Diffraction from the Fibonacci chain: two derivations

1. The chain and its amplitude

Let τ = (1 + √5)/2 = 1.618 be the golden ratio. It is irrational and satisfies τ² = τ + 1, from which

1/τ = τ − 1,   1/τ² = 2 − τ,   1 + τ² = τ√5.

Take a square lattice with points a(m, n), where m and n are integers. Draw a line through the origin at an angle α to the m axis, with slope tan α = 1/τ. Then

cos α = τ/√(1 + τ²),   sin α = 1/√(1 + τ²).

Measure x along the unit vector (cos α, sin α) and y along the perpendicular unit vector (−sin α, cos α). With the abbreviations L = a cos α and S = a sin α, the lattice point a(m, n) has the coordinates

x = mL + nS,   y = nL − mS.   (1)

Keep the lattice points that lie in the strip

−W/2 ≤ y < W/2,   W = a(cos α + sin α) = L + S.   (2)

This interval of y is called the window. The x coordinates of the kept points, written xⱼ in increasing order with x₀ = 0, form the Fibonacci chain.

Place an identical point scatterer at each xⱼ and assume single (kinematic) scattering. Let q be the component of the scattering vector along the chain, in the convention in which a period D gives peaks at multiples of 2π/D. For a piece of N points centred on the origin, define the amplitude per scatterer of the infinite chain as

A(q) = limit for N → ∞ of (1/N) Σ exp(−iqxⱼ).   (3)

A Bragg peak is a value of q with A(q) ≠ 0, so that its intensity grows as N²|A(q)|². Throughout, sinc X means (sin X)/X, with sinc 0 = 1.

Each route below starts from (1) to (3) and finds the gaps between neighbours, their frequencies, the mean spacing and A(q).

2. First route: Fourier analysis in the plane

Step 1. The gaps

By (1), raising m by one changes (x, y) by (L, −S). Raising n by one changes it by (S, L).

Predict: starting from a kept point, how many of these two steps stay inside the strip?

Answer: one of them. The m step stays inside if y ≥ −W/2 + S. The n step stays inside if y + L < W/2, which is the same as y < −W/2 + S. The two conditions are complementary. The window therefore splits into an upper part of width L, from which the chain advances by L, and a lower part of width S, from which it advances by S.

These steps miss no kept point. Along a diagonal m + n = j, neighbouring lattice points differ in y by L + S = W, so the half-open window holds a single point of each diagonal. Each step leads from one diagonal to the next. The chain thus has two gaps, a long one L and a short one S, with

L/S = cot α = τ.

Step 2. The reciprocal lattice

The reciprocal vectors of the square lattice are (2π/a)(h, h′), with integers h and h′. Their components along the x and y directions are

q∥ = (2π/a)(hτ + h′)/√(1 + τ²),
q⊥ = (2π/a)(h′τ − h)/√(1 + τ²).   (4)

Predict: can two different index pairs share the same q∥?

Answer: no. Equal values of hτ + h′ for two different pairs would make τ a ratio of integers. Each q∥ therefore belongs to a single pair (h, h′) and has a single partner q⊥.

Step 3. The sum over the strip

For a smooth, rapidly decaying function f(x, y), the Poisson summation formula for a lattice of cell area a² reads

Σ f(x, y) = (1/a²) Σ ∬ f(x, y) exp[i(q∥x + q⊥y)] dx dy,   (5)

where the left sum runs over the lattice points and the right sum over all (h, h′).

To obtain the sum in (3), choose f = b(x) w(y) exp(−iqx). Here b is 1 for |x| < ℓ/2 and 0 elsewhere, which selects a piece of length ℓ. The function w is 1 inside the window and 0 outside it.

Predict: f is a function of x times a function of y. What are the two factors of the double integral?

Answer: each is the transform of a box,

∫ b(x) exp[−i(q − q∥)x] dx = ℓ sinc[(q − q∥)ℓ/2],
∫ w(y) exp(iq⊥y) dy = W sinc(q⊥W/2).

Inserting them in (5) gives

Σ exp(−iqxⱼ) = (ℓW/a²) Σ sinc[(q − q∥)ℓ/2] sinc(q⊥W/2).   (6)

Boxes are not smooth, so (6) stands for the following limit. Round the edges of both boxes smoothly over a fraction ε of their widths. Their transforms then fall faster than any power, the sum over (h, h′) converges absolutely, and after division by ℓ the limit ℓ → ∞ can be taken term by term. The rounding changes the left side by no more than the number of lattice points in the rounded edges. Formula (5), applied to a smooth non-negative function covering those edges, bounds that number at large ℓ by an amount of order εℓW/a². Letting ε → 0 after ℓ → ∞ therefore gives the result for the sharp window.

Step 4. The infinite chain

Predict: which terms on the right of (6) survive division by ℓ as ℓ → ∞?

Answer: the first sinc stays equal to 1 if q = q∥ and tends to 0 otherwise. By Step 2, at most one term survives at a given q.

At q = 0 the surviving term is (0, 0), and the left side of (6) is the number of points N. Hence

N/ℓ → W/a².   (7)

Dividing (6) by N and using (7) gives

A(q∥) = sinc(q⊥W/2) = sin(q⊥W/2)/(q⊥W/2),   (8)

and A(q) = 0 at every q that is not one of the q∥. The parallel component of a reciprocal vector fixes the position of a peak, and the perpendicular component fixes its amplitude.

Step 5. Frequencies and mean spacing

Predict: which gap is the more frequent, and by what factor?

Answer: the long gap, by the factor τ. The argument for (7) applies to any interval of y, because at q⊥ = 0 the y integral is the width of the interval. The upper part of the window therefore supplies L/a² long gaps per unit length, and the lower part supplies S/a² short gaps. Their frequencies are in the ratio L : S = τ : 1.

The mean spacing d is the reciprocal of the density (7). With a² = L² + S² and L = τS,

d = a²/W = S(τ² + 1)/(τ + 1) = S(1 + 1/τ²) = (3 − τ)S.   (9)

3. Second route: a modulated periodic chain

This route works with a sum over one integer and uses none of the equations (4) to (9) as a premise.

Step 1. A formula for the positions

Label a lattice point by j = m + n and m. Equation (1) becomes

x = jS + (L − S)m,   y = jL − mW.

The definitions of L and S give L = τS, so that W = τ²S and L/W = 1/τ. The window condition (2) is then

−1/2 ≤ j/τ − m < 1/2.

Predict: for a given j, which integers m satisfy this condition?

Answer: a single one, the integer nearest to j/τ. Let ⌊z⌋ be the largest integer not above z. Then

mⱼ = ⌊j/τ + 1/2⌋,   xⱼ = jS + (L − S)mⱼ.   (10)

Since τ is irrational, j/τ + 1/2 is never an integer. It follows that m₋ⱼ = −mⱼ and x₋ⱼ = −xⱼ. A piece centred on the origin consists of j = −J, …, J, with N = 2J + 1.

Step 2. Gaps, frequencies and mean spacing

Predict: by how much can mⱼ change when j rises by one?

Answer: by 0 or 1, because 1/τ lies between 0 and 1. By (10), a change of 0 gives a gap S and a change of 1 gives a gap L = τS.

Among the j gaps between x₀ and xⱼ, the number of long ones is therefore mⱼ. Their fraction mⱼ/j tends to 1/τ. The fraction of short gaps tends to 1 − 1/τ = 1/τ², so the frequencies are in the ratio τ : 1.

Define the remainder uⱼ = j/τ − mⱼ, which lies between −1/2 and 1/2. Substituting mⱼ = j/τ − uⱼ and L − S = S/τ in (10) gives

xⱼ = jd − (S/τ)uⱼ,   d = S(1 + 1/τ²) = (3 − τ)S.   (11)

Every point lies within S/(2τ) of the corresponding site jd of a periodic chain. Thus d is the mean spacing, and the Fibonacci chain is a periodic chain displaced by a sawtooth function of j/τ.

Step 3. Expanding the modulation

By (11), each term of the amplitude factorises:

exp(−iqxⱼ) = exp(−iqdj) g(uⱼ),   g(u) = exp(iκu),   κ = qS/τ.

Expand g in a Fourier series on the interval from −1/2 to 1/2. With p running over the integers and the integral taken over that interval,

g(u) = Σ cₚ exp(2πipu),
cₚ = ∫ exp[i(κ − 2πp)u] du = sinc(κ/2 − πp).   (12)

Predict: what happens to the rounded integer mⱼ when uⱼ is inserted in the series?

Answer: it drops out. The product pmⱼ is an integer, so exp(2πipuⱼ) = exp(2πipj/τ). The term p of the series contributes cₚ times the mean over j of exp(ijθ), where

θ = 2πp/τ − qd.

Step 4. Summing the geometric series

If θ is a multiple of 2π, every exp(ijθ) is 1 and so is the mean. Otherwise the geometric series from −J to J gives

(1/N) Σ exp(ijθ) = sin(Nθ/2)/[N sin(θ/2)],

which tends to 0 as N → ∞.

Predict: at which q does a term survive, and how many integers are needed to label these positions?

Answer: two integers are needed. The term p survives if θ = −2πr for an integer r, that is, at

q = (2π/d)(r + p/τ).   (13)

Since τ is irrational, a given q has this form for at most one pair (r, p). At such a q the amplitude is

A = cₚ = sinc(κ/2 − πp),   (14)

and at every other q it is zero.

This argument exchanges the infinite Fourier series with the limit N → ∞, which needs a proof. Replace g by a finite partial sum t of its series, for which the exchange is allowed. The mean over j changes by at most the mean of |g(uⱼ) − t(uⱼ)|. Weyl's equidistribution theorem states that, for irrational 1/τ, the mean of a Riemann-integrable function over the uⱼ tends to its integral over the interval. The error in the limit is therefore at most ∫ |g − t| du. This tends to zero as t takes in more terms, because the Fourier series of a square-integrable function converges in the mean square.

Step 5. Comparing the two routes

Predict: how are the labels (r, p) related to the labels (h, h′) of the first route?

Answer: write d in terms of a. From (11) and S = a/√(1 + τ²), one has d = a√(1 + τ²)/τ². With τ² = τ + 1, the positions (13) become

q = (2π/a)(rτ² + pτ)/√(1 + τ²)
  = (2π/a)[(r + p)τ + r]/√(1 + τ²).

This is q∥ of (4) with h = r + p and h′ = r. The inverse relation is r = h′ and p = h − h′, so the two routes give the same set of positions.

At these positions the argument of the sinc in (14) is

κ/2 − πp = π{(hτ + h′)/[τ(1 + τ²)] − h + h′}.

Over the common denominator 1 + τ², the coefficient of h inside the braces has the numerator 1 − (1 + τ²) = −τ². That of h′ has the numerator 1/τ + 1 + τ² = τ + τ² = τ³. Hence

κ/2 − πp = πτ²(h′τ − h)/(1 + τ²).

Since W = aτ²/√(1 + τ²), the right side equals q⊥W/2. The amplitudes (14) and (8) agree, including their signs.

4. Which peaks are strong

Write s = hτ + h′ and v = h′τ − h. The position of a peak is proportional to s, and its amplitude is

A = sinc X,   X = q⊥W/2 = (πτ/√5)v.   (15)

Predict: which index pairs bring A close to 1?

Answer: those with small |v|, for which h/h′ is close to τ. Successive Fibonacci numbers, defined by F₀ = 0, F₁ = 1 and Fₖ₊₁ = Fₖ + Fₖ₋₁, give such pairs. The replacement (h, h′) → (h + h′, h) multiplies s by τ and v by −1/τ. Starting from (1, 0), where s = τ and v = −1, it generates

(h, h′) = (Fₖ₊₁, Fₖ),   sₖ = τᵏ⁺¹,   |vₖ| = 1/τᵏ,   k = 0, 1, 2, …

The positions of these peaks form a geometric progression of ratio τ, and their amplitudes rise towards 1.

To compare them with all other peaks, multiply out

sv = −τ(h² − hh′ − h′²).

The bracket is an integer. For any pair other than (0, 0) it is not zero, because neither s nor v vanishes. Hence |sv| ≥ τ, and the Fibonacci pairs reach this bound. Any peak with 0 < s < sₖ must therefore have |v| > |vₖ|.

The function sinc X decreases as |X| goes from 0 to π, and beyond π its magnitude is at most 1/π = 0.318. The Fibonacci peaks have |X| ≤ 2.27, which is below π, and A ≥ 0.336, which is above 1/π. A peak with larger |v| than a Fibonacci peak is thus weaker than it. This gives the sense in which these peaks are the strongest: each peak (Fₖ₊₁, Fₖ) is stronger than every peak at a smaller positive q.

Predict: can one of the positions q∥ have zero amplitude?

Answer: yes. By (15), A vanishes when X is a non-zero multiple of π, that is, when v is a non-zero multiple of √5/τ = 3 − τ. The pairs that do this are the non-zero integer multiples of (3, 1).

5. A model stack

Take a model semiconductor stack in which identical thin sheets lie at the heights xⱼ in a uniform host. For a scattering vector along the stacking direction, each sheet acts as one point of the chain. Assume a short spacing S = 0.408 nm. The model then has

L = 0.660 nm,   a = 0.776 nm,   W = 1.07 nm,   d = 0.564 nm.

Predict: the mean spacing gives a peak at 2π/d = 11.14 nm⁻¹. Is it the strongest peak at positive q?

Answer: no. It has r = 1 and p = 0, so it is the peak (1, 1), with k = 1. Every later Fibonacci peak is stronger.

The table gives q∥ from (4), X from (15) and A from (8). Its last column is the finite mean (1/N) Σ cos(qxⱼ) at q = q∥, taken over N = 377 positions from (10). The sine terms cancel because x₋ⱼ = −xⱼ.

(h, h′)   q∥ in nm⁻¹   X   A   finite mean
(0, 1)   4.26   3.678   -0.139   -0.139
(1, 0)   6.89   -2.273   0.336   0.336
(1, 1)   11.14   1.405   0.702   0.702
(2, 1)   18.03   -0.868   0.879   0.879
(3, 2)   29.17   0.537   0.953   0.953
(4, 2)   36.06   -1.737   0.568   0.568
(5, 3)   47.20   -0.332   0.982   0.982

The last two columns agree to better than one part in a hundred. Along the Fibonacci series from (1, 0) to (5, 3), the relative intensities |A|² are 0.113, 0.493, 0.773, 0.908 and 0.964. The peak (4, 2), with |A|² = 0.323, is weaker than the Fibonacci peaks on either side of it but stronger than (1, 0). The restriction to smaller q in the statement of Section 4 is therefore needed.

The relative intensity |A|² of the tabulated peaks is plotted against q for S = 0.408 nm, together with the curve obtained from (15) by setting |sv| = τ and treating s as continuous. The Fibonacci peaks lie on this curve and keep rising towards 1 beyond the mean-spacing peak at 2π/d. The weak peak (0, 1) also lies on it, whereas (4, 2), with |sv| = 4τ, falls well below.

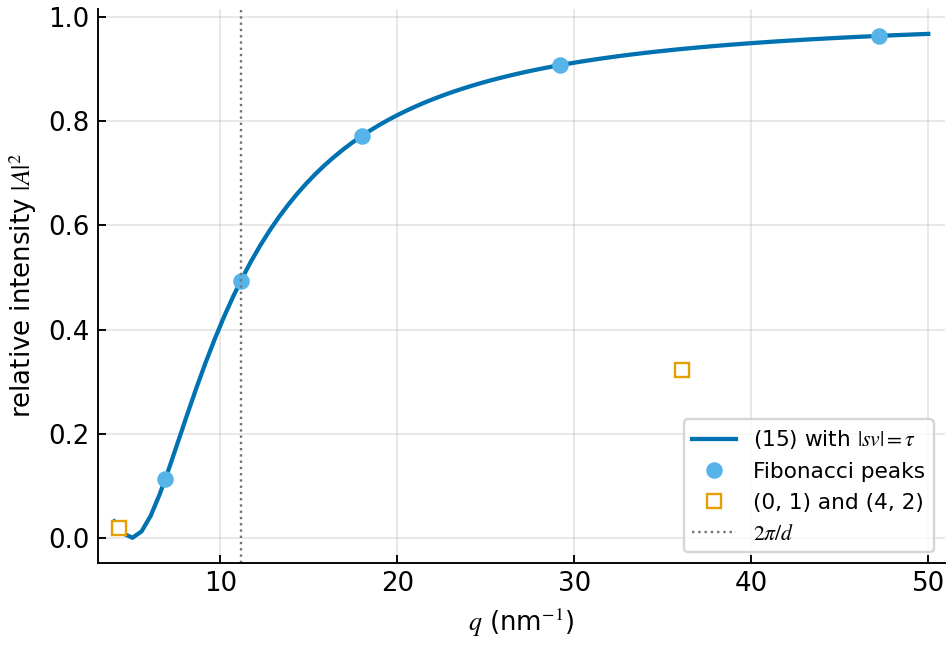

6. What each route assumes

Both routes assume identical point scatterers at the ideal positions, single scattering and the limit of an infinite chain. Both use the irrationality of τ to assign a single index pair to each peak. Both determine the part of the scattering sum that grows in proportion to N, so A(q) = 0 means that the sum grows more slowly than N.

The first route assumes a periodic lattice in the plane and a selection rule that depends on y alone. Its tool is the Poisson formula, applied with rounded edges and with the limit ℓ → ∞ taken before ε → 0. The particular width W = L + S enters the argument for the two gaps and the values of the frequencies and mean spacing. It does not enter the derivation of (8). A window of another width therefore gives the same positions q∥, with the new width in the sinc. Moving the centre of the window to y₀ multiplies the y integral by exp(iq⊥y₀), which leaves every intensity unchanged.

The second route needs W = L + S from its first step, since this width selects one m for each j and yields the formula (10). From there on it uses no plane and no reciprocal lattice, so it applies equally to a chain defined by (10) directly. Its tools are the geometric series, the mean-square convergence of a Fourier series and Weyl's theorem. In this route the two indices count the harmonics of the mean lattice and of the modulation, and the sinc is a Fourier coefficient of the phase factor produced by the sawtooth displacement.